\section{Group size for a between-wafer variance component: a design with six readings}

\subsection{Model and conventions}

A budget of $N$ readings is divided among $a$ wafers, each of which is read $n$ times, so that $N=an$. The readings of one wafer form a group. Reading $j$ on wafer $i$ is
\begin{equation}
y_{ij}=\mu+A_i+e_{ij},\qquad i=1,\dots,a,\quad j=1,\dots,n .
\label{eq:model}
\end{equation}
The wafer effects $A_i$ and the reading errors $e_{ij}$ are mutually independent normal variables with zero mean and with variances $\sigma_A^2>0$ and $\sigma_E^2>0$. Their variance ratio is
\begin{equation}
\theta=\frac{\sigma_A^2}{\sigma_E^2}.
\end{equation}
The best group size is defined as the one that minimizes the variance of the analysis-of-variance estimator of $\sigma_A^2$ at fixed $N$ and $\theta$. Cost is thus counted in readings, with no separate charge for a wafer. Negative estimates are kept as they come, without truncation at zero.

For $n=1$ the distribution of the data depends on the two components through their sum, so they cannot be separated. A group size is therefore called admissible if it divides $N$ and is at least 2. A minimum with a worse design on either side requires three admissible sizes. The budgets $N=2$, 3 and 5 offer one each, and $N=4$ offers two. The smallest budget that offers three is $N=6$, with three pairs ($n=2$), two triples ($n=3$) or a single group ($n=6$).

The mean $\mu$ is first taken as known, and the centred readings are $x_{ij}=y_{ij}-\mu$. This premise is dropped in Section~\ref{sec:mean}.

\subsection{Modes of a group and the estimator}

Readings on different wafers are independent. Those on one wafer have the covariance matrix
\begin{equation}
\Sigma_n=\sigma_E^2\,(I_n+\theta J_n),
\end{equation}
where $I_n$ is the $n\times n$ unit matrix and $J_n$ is the matrix with all entries equal to 1. The uniform vector is an eigenvector of $\Sigma_n$ with eigenvalue $\sigma_E^2(1+n\theta)$. The $n-1$ directions orthogonal to it, called contrasts, are annihilated by $J_n$ and have eigenvalue $\sigma_E^2$. For a triple $x_1,x_2,x_3$, an orthonormal set of mode amplitudes is
\begin{equation}
g=\frac{x_1+x_2+x_3}{\sqrt3},\qquad
d_1=\frac{x_1-x_2}{\sqrt2},\qquad
d_2=\frac{x_1+x_2-2x_3}{\sqrt6}.
\end{equation}
The wafer effect cancels from $d_1$ and $d_2$, and $g$ has variance $\sigma_E^2(1+3\theta)$. The amplitudes are jointly normal and uncorrelated, hence independent.

The whole design has $a$ uniform modes $g_i$ and $N-a$ contrasts $d_k$. Their mean squares are
\begin{equation}
\mathrm{MS}_A=\frac1a\sum_{i=1}^{a}g_i^2,\qquad
\mathrm{MS}_E=\frac1{N-a}\sum_{k=1}^{N-a}d_k^2 ,
\end{equation}
with expectations $\sigma_E^2+n\sigma_A^2$ and $\sigma_E^2$. It follows that
\begin{equation}
\hat\sigma_A^2=\frac{\mathrm{MS}_A-\mathrm{MS}_E}{n}
\label{eq:est}
\end{equation}
is unbiased. A centred normal variable of variance $\lambda$ has fourth moment $3\lambda^2$, so its square has variance $2\lambda^2$. The mean of $\nu$ independent squares of this kind has variance $2\lambda^2/\nu$. Since the two mean squares are built from different modes, their variances add, and $V_n=\operatorname{Var}(\hat\sigma_A^2)$ is
\begin{equation}
V_n=\frac{2\sigma_E^4}{n^2}\left[\frac{(1+n\theta)^2}{a}+\frac{1}{N-a}\right].
\label{eq:modes}
\end{equation}

The estimator can also be written in the readings themselves. Orthonormality gives $\sum_k d_k^2=\sum_{ij}x_{ij}^2-\sum_i g_i^2$, with $g_i=n^{-1/2}\sum_j x_{ij}$. On insertion into Eq.~\eqref{eq:est} the squares of single readings cancel, leaving
\begin{equation}
\hat\sigma_A^2=\frac1P\sum_{i=1}^{a}\sum_{j<k}x_{ij}x_{ik},\qquad P=\frac{N(n-1)}{2}.
\label{eq:pairs}
\end{equation}
The estimate is the average product over the $P$ pairs of readings that share a wafer.

\subsection{Solution for six readings}

Number the six centred readings consecutively, wafer by wafer. The three designs contain 3, 6 and 15 pairs, and Eq.~\eqref{eq:pairs} becomes
\begin{equation}
\hat\sigma_A^2=
\begin{cases}
\frac13\,(x_1x_2+x_3x_4+x_5x_6), & n=2,\\[4pt]
\frac16\,(x_1x_2+x_1x_3+x_2x_3+x_4x_5+x_4x_6+x_5x_6), & n=3,\\[4pt]
\frac1{15}\sum_{j<k}x_jx_k, & n=6.
\end{cases}
\end{equation}
The six modes split into uniform modes and contrasts as $3+3$, $2+4$ and $1+5$. Equation~\eqref{eq:modes} then gives
\begin{equation}
\begin{aligned}
V_2&=\frac{\sigma_E^4}{2}\left[\frac{(1+2\theta)^2}{3}+\frac13\right]
=\frac{\sigma_E^4}{3}\left(2\theta+2\theta^2+1\right),\\
V_3&=\frac{2\sigma_E^4}{9}\left[\frac{(1+3\theta)^2}{2}+\frac14\right]
=\frac{\sigma_E^4}{3}\left(2\theta+3\theta^2+\frac12\right),\\
V_6&=\frac{\sigma_E^4}{18}\left[(1+6\theta)^2+\frac15\right]
=\frac{\sigma_E^4}{3}\left(2\theta+6\theta^2+\frac15\right).
\end{aligned}
\label{eq:six}
\end{equation}
The term linear in $\theta$ is common to the three designs and drops out of their differences:
\begin{equation}
V_2-V_3=\frac{\sigma_E^4}{3}\left(\frac12-\theta^2\right),\qquad
V_6-V_3=\sigma_E^4\left(\theta^2-\frac1{10}\right).
\end{equation}
The best use of six readings is consequently
\begin{equation}
n=
\begin{cases}
6, & \theta<1/\sqrt{10},\\
3, & 1/\sqrt{10}<\theta<1/\sqrt2,\\
2, & \theta>1/\sqrt2,
\end{cases}
\label{eq:choice}
\end{equation}
with ties at the boundaries $\theta=0.316$ and $\theta=0.707$. At $\theta=1/2$ the variances $V_2$, $V_3$ and $V_6$ are $5/6$, $3/4$ and $9/10$ in units of $\sigma_E^4$, so that two triples are better than either neighbouring design.

\subsection{Comparison with the general statement}

For an arbitrary budget, put $a=N/n$ in Eq.~\eqref{eq:modes}, expand the square and use $1/n+1/[n(n-1)]=1/(n-1)$. The result is
\begin{equation}
V_n=\frac{2\sigma_E^4}{N}\,f(n),\qquad
f(n)=2\theta+n\theta^2+\frac1{n-1}.
\label{eq:general}
\end{equation}
With a known mean this holds for every $a\ge1$, and the three lines of Eq.~\eqref{eq:six} are its values at $N=6$. In terms of the numbers of wafers, readings and pairs it reads
\begin{equation}
V_n=\frac{2\sigma_A^4}{a}+\frac{4\sigma_A^2\sigma_E^2}{N}+\frac{\sigma_E^4}{P}.
\end{equation}
The first term remains when the readings are free of noise, and it grows with $n$ because fewer wafers are sampled. The last term remains when the wafers are identical, and it falls with $n$ because more pairs are formed. The middle term is fixed by the budget.

Completing the square in Eq.~\eqref{eq:general} gives
\begin{equation}
f(n)=\theta^2+4\theta+\frac{[(n-1)\theta-1]^2}{n-1}.
\label{eq:square}
\end{equation}
For real $n>1$ the last term is non-negative and has a single zero. The minimizing size and the minimum are therefore
\begin{equation}
n_*=1+\frac1\theta,\qquad
V_*=\frac{2\sigma_E^4}{N}\left(\theta^2+4\theta\right).
\label{eq:opt}
\end{equation}
An admissible design attains the bound $V_*$ when its group size equals $n_*$. With six readings this happens at $\theta=1$ for pairs, at $\theta=1/2$ for triples and at $\theta=1/5$ for the single group. For $\theta=1/2$, Eq.~\eqref{eq:opt} gives $n_*=3$ and $V_*=3\sigma_E^4/4$, the values found above.

The ratio $V_n/V_*=f(n)/(\theta^2+4\theta)$ is plotted against $\theta$ for the three designs with six readings and a known mean. Each curve touches the bound once, the single group at $\theta=1/5$, the triples at $\theta=1/2$ and the pairs at $\theta=1$. The lowest curve changes at the crossings $\theta=0.316$ and $\theta=0.707$, the boundaries in Eq.~\eqref{eq:choice}, between which two triples are best.

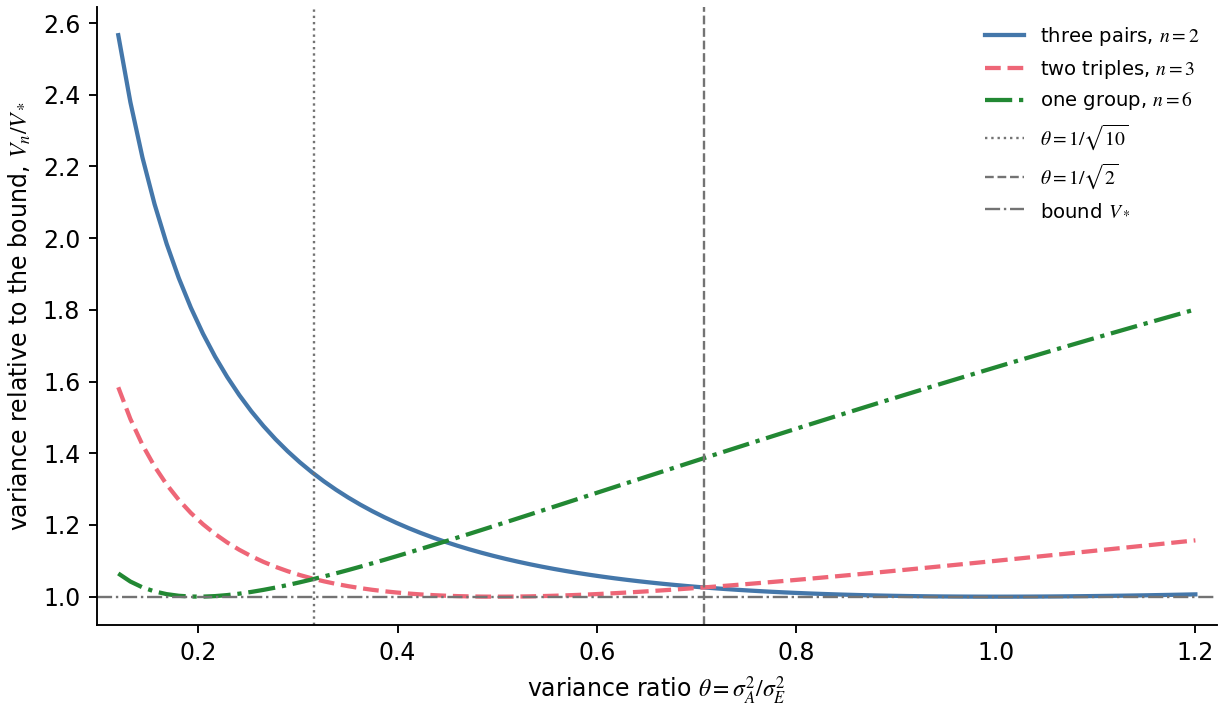

Because $f$ is strictly convex, the best admissible size is the nearest one below or the nearest one above $n_*$ whenever $n_*$ itself is not admissible. Two sizes $m>n$ are compared through
\begin{equation}
f(m)-f(n)=(m-n)\left[\theta^2-\frac{1}{(n-1)(m-1)}\right].
\end{equation}
The larger group is better when $\theta<[(n-1)(m-1)]^{-1/2}$. The choices $(n,m)=(2,3)$ and $(3,6)$ reproduce the two boundaries in Eq.~\eqref{eq:choice}.

\subsection{Estimated mean and the limit of many groups}
\label{sec:mean}

Let $\mu$ now be unknown, and let $a\ge2$. The contrasts do not contain $\mu$ and are unchanged. The amplitudes $\sqrt n\,\bar y_i$, where $\bar y_i$ is the mean of group $i$, share the expectation $\sqrt n\,\mu$. An orthogonal transformation separates them into one amplitude proportional to the grand mean $\bar y$ and $a-1$ independent amplitudes with zero mean and variance $\sigma_E^2(1+n\theta)$. The mean square of the latter is
\begin{equation}
\widetilde{\mathrm{MS}}_A=\frac{n}{a-1}\sum_{i=1}^{a}(\bar y_i-\bar y)^2 .
\end{equation}
With this in place of $\mathrm{MS}_A$, the estimator \eqref{eq:est} remains unbiased and has the variance
\begin{equation}
\widetilde V_n=\frac{2\sigma_E^4}{n^2}\left[\frac{(1+n\theta)^2}{a-1}+\frac1{N-a}\right].
\label{eq:unknown}
\end{equation}
The first of the two positive terms of Eq.~\eqref{eq:modes} has been multiplied by $a/(a-1)$, and the second is unchanged. Hence
\begin{equation}
0<\frac{\widetilde V_n-V_n}{V_n}<\frac1{a-1}.
\label{eq:bound}
\end{equation}
For an estimated mean, Eq.~\eqref{eq:general} is thus the limit of many groups, and Eq.~\eqref{eq:bound} bounds the relative correction.

The minimum at finite $N$ also has a closed form. Putting $a=N/n$ in Eq.~\eqref{eq:unknown} and taking partial fractions in $n$ yields
\begin{equation}
\widetilde V_n=\frac{2\sigma_E^4}{N}\left[\frac{(1+N\theta)^2}{N-n}+\frac1{n-1}-N\theta^2\right].
\end{equation}
This is strictly convex for $1<n<N$, and its derivative vanishes where $(1+N\theta)(n-1)=N-n$. The minimum over real $n$ is therefore given by
\begin{equation}
\tilde n_*=1+\frac{N-1}{N\theta+2},\qquad
\widetilde V_*=\frac{2\sigma_E^4}{N-1}\left(\theta^2+4\theta+\frac4N\right).
\label{eq:optN}
\end{equation}
Since $(N-1)\theta<N\theta+2$, the size $\tilde n_*$ is smaller than $n_*$. As $N\to\infty$ at fixed $\theta$, it tends to $n_*$, and $\widetilde V_*/V_*$ tends to 1.

With six readings the condition $a\ge2$ removes the single group. The two remaining designs have
\begin{equation}
\widetilde V_2=\sigma_E^4\left(\frac5{12}+\theta+\theta^2\right),\qquad
\widetilde V_3=\sigma_E^4\left(\frac5{18}+\frac43\theta+2\theta^2\right).
\end{equation}
They tie where $\theta^2+\theta/3-5/36=0$, that is, at $\theta=(\sqrt6-1)/6=0.242$, and pairs are better above this value. At $\theta=1/2$ one finds $\widetilde V_2=7\sigma_E^4/6$ and $\widetilde V_3=13\sigma_E^4/9$, in agreement with Eq.~\eqref{eq:optN}, which gives $\tilde n_*=2$ and $\widetilde V_*=7\sigma_E^4/6$. At this variance ratio, estimating the mean from the six readings reverses the ranking of pairs and triples.

\subsection{Tool component of the stress in a titanium film}

Let each of $a$ deposition tools, drawn independently from a population of tools, coat one wafer with titanium. In the model the wafers differ through a single cause, a normally distributed offset of the tool's deposition temperature with standard deviation $s_T$. The between-wafer component is then the tool component. The film is elastic and isotropic, with biaxial modulus $M_f$ and expansion coefficient $\alpha_f$, and it follows the thermal strain of a thick substrate with expansion coefficient $\alpha_s$. Its stress at deposition is taken to be the same for all tools, independent of the temperature offset. At a common measuring temperature the stress then varies among tools with the standard deviation
\begin{equation}
\sigma_A=M_f\,|\alpha_f-\alpha_s|\,s_T .
\end{equation}

The film is assigned the Voigt (uniform-strain) bulk and shear moduli of randomly oriented hexagonal grains,
\begin{equation}
\begin{aligned}
K&=\frac{2C_{11}+2C_{12}+4C_{13}+C_{33}}{9},\\
G&=\frac{7C_{11}-5C_{12}-4C_{13}+2C_{33}+12C_{44}}{30}.
\end{aligned}
\end{equation}
Equal in-plane strains and zero normal stress give $M_f=6KG/(K+\frac{4}{3}G)$. The compiled room-temperature values for titanium are $C_{11}=162.4$~GPa, $C_{12}=92$~GPa, $C_{33}=180.7$~GPa and $C_{44}=46.7$~GPa (Blaschke). The compiled value $C_{13}=68$~GPa refers to 4~K (Ferrari 2019). The compiled polycrystal mean expansion coefficient near room temperature is $\alpha_f=8.6$~ppm/K (Kaye and Laby Online). The model treats all six constants as independent of temperature, and has $K=107$~GPa, $G=44.2$~GPa and $M_f=171$~GPa. Assumed values $\alpha_s=3$~ppm/K and $s_T=5$~K give $\sigma_A=4.79$~MPa.

Each reading is a measurement of the curvature change $\kappa$ caused by the film. For a uniformly stressed film of thickness $h_f$ on a much thicker isotropic substrate, of thickness $h_s$ and biaxial modulus $M_s$, Stoney's formula for small deflections converts it to a stress:
\begin{equation}
y=\frac{M_sh_s^2}{6h_f}\,\kappa,\qquad
\sigma_E=\frac{M_sh_s^2}{6h_f}\,s_\kappa .
\end{equation}
Here $s_\kappa$ is the standard deviation of the independent normal errors of $\kappa$; the thicknesses, $M_s$ and the curvature of the bare wafer are taken as known. With the assumed values $M_s=180$~GPa, $h_s=0.75$~mm, $h_f=100$~nm and $s_\kappa=0.04$~km$^{-1}$, the reading noise is $\sigma_E=6.75$~MPa. The model therefore has
\begin{equation}
\theta=0.503,\qquad n_*=2.99,\qquad \theta^2+4\theta=2.26.
\end{equation}
Table~\ref{tab:designs} lists the resulting precision for budgets of 6 and 60 readings.

\begin{table}[ht]
\centering
\caption{Relative standard deviation of the estimated tool component in the model, with known mean, Eq.~\eqref{eq:general}, and with estimated mean, Eq.~\eqref{eq:unknown}. The latter is undefined for a single wafer.}
\label{tab:designs}
\begin{tabular}{cccccc}
\hline
$N$ & $n$ & $a$ & $f(n)$ & $V_n^{1/2}/\sigma_A^2$ & $\widetilde V_n^{1/2}/\sigma_A^2$\\
\hline
6 & 2 & 3 & 2.51 & 1.82 & 2.15\\
6 & 3 & 2 & 2.26 & 1.73 & 2.40\\
6 & 6 & 1 & 2.72 & 1.89 & --\\
\hline
60 & 2 & 30 & 2.51 & 0.575 & 0.583\\
60 & 3 & 20 & 2.26 & 0.546 & 0.559\\
60 & 4 & 15 & 2.35 & 0.557 & 0.575\\
60 & 6 & 10 & 2.72 & 0.599 & 0.631\\
\hline
\end{tabular}
\end{table}

With six readings and a known mean, two tools with three readings each are best, and $V_3$ lies within one part in a thousand of $V_*$. The standard deviation of the estimate, 39.6~MPa$^2$, nevertheless exceeds the component $\sigma_A^2=22.9$~MPa$^2$ itself. With an estimated mean, Eq.~\eqref{eq:optN} gives $\tilde n_*=2.00$, and three tools with two readings each are best. For $N=60$ it gives $\tilde n_*=2.83$, and triples are best under both premises. Their variance with an estimated mean exceeds that of Eq.~\eqref{eq:general} by 4.88\,\%, below the bound of 5.26\,\% set by Eq.~\eqref{eq:bound}.

The reading noise in stress is inversely proportional to the film thickness, so $\theta\propto h_f^2$ when the other parameters are fixed. Halving the thickness gives $\theta=0.126$ and $n_*=8.95$, and Eq.~\eqref{eq:choice} puts all six readings on one wafer. Doubling it gives $\theta=2.01$ and $n_*=1.50$, and Eq.~\eqref{eq:choice} selects three pairs.

Finally, Eqs.~\eqref{eq:square} and \eqref{eq:bound} show that no admissible design has a variance below $V_*$, whether the mean is known or estimated. A relative standard deviation $r$ of the estimated component therefore requires
\begin{equation}
N\ge\frac{2}{r^2}\left(1+\frac4\theta\right).
\end{equation}
For $r=0.25$ and the 100~nm model film, the right-hand side is 286.5, which is 8.95 times its value for noise-free curvature readings.